# Talbot distance of a fine grating from its zeroth and first orders

## Premises and conventions

I put a grating in the region $z<0$, with its exit face at $z=0$. Its lines run along $y$, it repeats along $x$ with period $p$, and I take it as unbounded in $x$ and $y$. A monochromatic plane wave hits it at normal incidence from below. The half-space $z>0$ is a uniform, lossless medium without sources or reflecting surfaces, and $\lambda$ denotes the wavelength in that medium.

The electric field points along the lines, so a single component $E(x,z)$ is enough. I write it as a complex amplitude with time factor $e^{-i\omega t}$. Then $e^{iqz}$ with $q>0$ travels towards $+z$. I define

$$k=\frac{2\pi}{\lambda},\qquad G=\frac{2\pi}{p},\qquad I(x,z)=|E(x,z)|^2 .$$

I also assume that the scattering problem has a unique solution and that $p/\lambda$ is not an integer, which excludes orders travelling exactly along the surface.

The line profile, the thickness and the complex permittivity of the grating stay unspecified. They set the amplitudes of the orders, and I will show that the repeat distance does not contain those amplitudes.

## From periodicity to diffraction orders

A shift by $p$ along $x$ maps the grating onto itself. It also leaves the normally incident wave unchanged, because that wave does not depend on $x$. The shifted solution therefore solves the same problem, and uniqueness gives $E(x+p,z)=E(x,z)$. I can expand the field in a Fourier series:

$$E(x,z)=\sum_m u_m(z)\,e^{imGx},\qquad u_m(z)=\frac1p\int_0^p E(x,z)\,e^{-imGx}\,dx .$$

For $z>0$ the field obeys the Helmholtz equation

$$\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}+k^2E=0. \tag{1}$$

I multiply (1) by $e^{-imGx}/p$ and integrate over one period. Two integrations by parts turn the $x$ derivative into a factor $-(mG)^2$, and the boundary terms cancel because $E$ and $\partial E/\partial x$ are periodic. What remains is

$$u_m''(z)+\left(k^2-m^2G^2\right)u_m(z)=0. \tag{2}$$

There are two cases.

- If $|m|G<k$, equivalently $|m|<p/\lambda$, the solutions are waves $e^{\pm ik_mz}$ with $k_m=\sqrt{k^2-m^2G^2}$. Nothing comes back from large $z$, so I keep $e^{+ik_mz}$.
- If $|m|G>k$, the solutions are $e^{\pm\kappa_mz}$ with $\kappa_m=\sqrt{m^2G^2-k^2}$. The field must stay bounded, so I keep $e^{-\kappa_mz}$.

For $\lambda<p<2\lambda$ the first case contains $m=0$ and $m=\pm1$ and no other order. The propagating part of the field is then

$$E(x,z)=c_0e^{ikz}+e^{ik_1z}\left(c_1e^{iGx}+c_{-1}e^{-iGx}\right),\qquad k_1=\sqrt{k^2-G^2}. \tag{3}$$

This three-order field is the object of everything below. I require $c_0\neq0$ and at least one of $c_1$, $c_{-1}$ nonzero. For $p>2\lambda$ the results still hold for a field of the form (3), provided that the higher propagating orders are absent.

## The condition for repetition

I first have to settle what "repeats" means. A phase factor common to all $x$ does not change the intensity pattern, so I ask for the smallest $L>0$ such that

$$E(x,z+L)=e^{i\alpha}E(x,z)\quad\text{for all }x\text{ and }z, \tag{4}$$

with some real constant $\alpha$. The functions $1$, $e^{iGx}$ and $e^{-iGx}$ are linearly independent, so (4) must hold for each order separately. The zeroth order demands $e^{ikL}=e^{i\alpha}$. A nonzero first order demands $e^{ik_1L}=e^{i\alpha}$. Dividing the two conditions gives

$$e^{i(k-k_1)L}=1\quad\Longleftrightarrow\quad (k-k_1)L=2\pi N,\qquad N\text{ an integer}.$$

Since $0<k_1<k$, the difference

$$\Delta=k-k_1$$

is positive, and the smallest positive solution has $N=1$. This is the Talbot distance:

$$z_T=\frac{2\pi}{\Delta}=\frac{2\pi}{k-\sqrt{k^2-G^2}} .$$

I divide numerator and denominator by $k=2\pi/\lambda$ and use $G/k=\lambda/p$:

$$\boxed{\,z_T=\frac{\lambda}{1-\sqrt{1-\lambda^2/p^2}}\,} \tag{5}$$

The common factor in (4) is $e^{i\alpha}=e^{ikz_T}$. The complex field itself returns, without any phase factor, when $kz_T$ is also a multiple of $2\pi$, which means that $z_T/\lambda$ is an integer. For other ratios the field repeats up to a uniform phase, and the intensity repeats in full.

The step from (2) to (5) used the exponents of the orders and not their amplitudes. For an incident field polarised across the lines, each Cartesian component of the electric field again obeys (1) and is periodic in $x$. Each component of its three-order part therefore has the exponents of (3), and the vector field repeats after the same $z_T$ with the same phase factor.

## No shorter period hides in the intensity

Squaring a field can shorten a period, so I check this separately. Multiplying (3) by its complex conjugate and collecting the terms in $e^{iGx}$ gives the first Fourier coefficient of the intensity:

$$B(z)=c_1c_0^*\,e^{-i\Delta z}+c_0c_{-1}^*\,e^{i\Delta z}. \tag{6}$$

Suppose that $I$ has period $L$ in $z$. Then $B$ has it too. The functions $e^{-i\Delta z}$ and $e^{i\Delta z}$ are linearly independent, so every nonzero term in (6) must repeat by itself. At least one term is nonzero under my premises, and it requires $\Delta L=2\pi N$. The smallest positive period of the intensity is therefore also $z_T$.

## Half a Talbot distance

At $L=z_T/2$ the first orders have fallen behind the zeroth order by $\pi$:

$$e^{ik_1z_T/2}=e^{ikz_T/2}\,e^{-i\pi}=-e^{ikz_T/2}.$$

A lateral shift by $p/2$ multiplies both first orders by $e^{\pm i\pi}=-1$. The two signs cancel, so

$$E\!\left(x+\tfrac p2,\;z+\tfrac{z_T}{2}\right)=e^{ikz_T/2}E(x,z).$$

The pattern comes back after half the distance, displaced sideways by half a period.

For a grating with mirror symmetry about $x=0$, uniqueness gives $E(-x,z)=E(x,z)$ and hence $c_1=c_{-1}$. I write $c_1/c_0=re^{i\varphi}$ with $r>0$ and obtain

$$E=c_0e^{ikz}\left[1+2r\,e^{i(\varphi-\Delta z)}\cos Gx\right],$$

$$\frac{I}{|c_0|^2}=1+4r^2\cos^2Gx+4r\cos Gx\,\cos(\Delta z-\varphi). \tag{7}$$

The last term carries the grating period $p$. Its strength varies along $z$ as $\cos(\Delta z-\varphi)$. Where this cosine vanishes, the term $4r^2\cos^2Gx=2r^2(1+\cos2Gx)$ remains and the pattern has period $p/2$. Neighbouring planes of this kind are $z_T/2$ apart.

## The long-period limit

I abbreviate

$$s=\sqrt{1-\lambda^2/p^2},\qquad 0<s<1,$$

and multiply numerator and denominator of (5) by $1+s$. Because $1-s^2=\lambda^2/p^2$,

$$z_T=\frac{\lambda(1+s)}{1-s^2}=\frac{p^2}{\lambda}(1+s). \tag{8}$$

For $p/\lambda\to\infty$ the root $s$ tends to 1. I compare $z_T$ with the paraxial distance

$$z_P=\frac{2p^2}{\lambda}.$$

From (8), $z_T/z_P=(1+s)/2\to1$. In this sense the exact distance tends to the paraxial one.

The difference does not vanish, however:

$$z_P-z_T=\frac{p^2}{\lambda}(1-s)=\frac{p^2}{\lambda}\,\frac{\lambda^2/p^2}{1+s}=\frac{\lambda}{1+s}. \tag{9}$$

Since $s$ lies between 0 and 1, the paraxial formula overshoots by more than $\lambda/2$ and by less than $\lambda$. The overshoot tends to $\lambda/2$ for long periods.

Equation (5) also says $1-s=\lambda/z_T$. With this the first form of (9) becomes $z_P-z_T=p^2/z_T$, or

$$z_T+\frac{p^2}{z_T}=\frac{2p^2}{\lambda}. \tag{10}$$

Solved for the wavelength, (10) reads $\lambda=2p^2z_T/(p^2+z_T^2)$. I use this form below as a back-check.

The overshoot can be turned into a phase. Moving by $z_P$ instead of $z_T$ adds to $\Delta z$, beyond a full turn,

$$\delta=\Delta(z_P-z_T)=\frac{2\pi}{z_T}\,\frac{p^2}{z_T}=2\pi\,\frac{1-s}{1+s}, \tag{11}$$

where the last step uses $p^2/z_T^2=p^2(1-s)^2/\lambda^2=(1-s)^2/(1-s^2)$.

## Why the second order must be absent

If $p>2\lambda$, the orders $m=\pm2$ propagate as well. Over one $z_T$ they fall behind the zeroth order by $2\pi\rho$, where

$$\rho=\frac{k-k_2}{k-k_1}=\frac{1-\sqrt{1-4\lambda^2/p^2}}{1-\sqrt{1-\lambda^2/p^2}}
=4\,\frac{1+\sqrt{1-\lambda^2/p^2}}{1+\sqrt{1-4\lambda^2/p^2}} .$$

The last form follows from $1-\sqrt{1-w}=w/(1+\sqrt{1-w})$, applied above and below. It shows $\rho>4$ at any finite period, with $\rho\to4$ for $p/\lambda\to\infty$. A second order returns to step with the others after $z_T$ if $\rho$ is an integer, and otherwise it does not. In the window $\lambda<p<2\lambda$ this condition drops out, because the second order is evanescent.

## Numbers for a chromium grating

I take a mirror-symmetric chromium grating of period $p=$ 600 nm, lit at normal incidence with $\lambda=$ 365 nm and with the electric field along the lines. The half-space behind it is vacuum. The ratio $p/\lambda$ is 1.644, which lies between 1 and 2, so the propagating field has the form (3). No material constant of chromium enters the distances.

The root is $s=$ 0.7937. From (5) and from the paraxial formula I get:

- Talbot distance: $z_T=$ 1769 nm
- paraxial distance: $z_P=$ 1973 nm
- overshoot from (9): $z_P-z_T=$ 203.5 nm

Putting $z_T$ into the inverted form of (10) returns a wavelength of 365.0 nm, as it must. The ratio $z_T/\lambda$ is 4.847. It is not an integer, so the complex field repeats here up to a uniform phase factor.

The paraxial distance $z_P$ lies above the exact Talbot distance $z_T$ throughout the window $\lambda<p<2\lambda$, plotted here against the period at fixed $\lambda=$ 365 nm. Both distances grow with the period, while the gap between them narrows. The vertical line marks the period of the chromium grating.

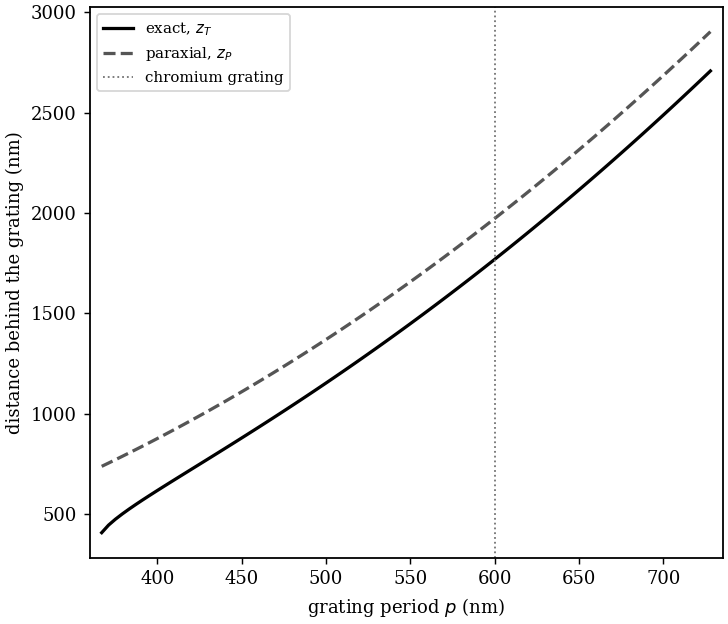

The evanescent orders still have to be checked. The slowest decay belongs to $m=\pm2$, since $\kappa_m$ grows with $|m|$. Its amplitude falls by a factor $e$ over $1/\kappa_2=$ 83.8 nm. At $z=z_T$ it is down to 6.8 × 10⁻¹⁰ of its value at the exit face, and all higher orders are reduced more strongly. I therefore use (3) for planes at $z\ge z_T$.

Now I choose such a plane $z_i$ with $\cos(\Delta z_i-\varphi)=1$, where the period-$p$ term of (7) has its full strength $4r$. Moving away from the grating by a further distance $d$ multiplies this term by $\cos(2\pi d/z_T)$:

- $d=z_T/4=$ 442.3 nm: factor 0, and the pattern has period $p/2=$ 300 nm.
- $d=z_T/2=$ 884.6 nm: factor $-1$, the original pattern shifted sideways by $p/2$.
- $d=z_T=$ 1769 nm: factor 1, the original pattern.
- $d=z_P=$ 1973 nm: factor $\cos\delta=$ 0.750, with $\delta=$ 0.723 rad from (11).

A plane placed by the paraxial formula thus misses the repeated image by 203.5 nm, and the period-$p$ term there has 75.0 % of its full strength. This percentage does not depend on $r$ or $\varphi$, so it holds for any mirror-symmetric line profile with nonzero zeroth and first orders under the stated premises. The exact repeat distance for this grating is $z_T=$ 1769 nm.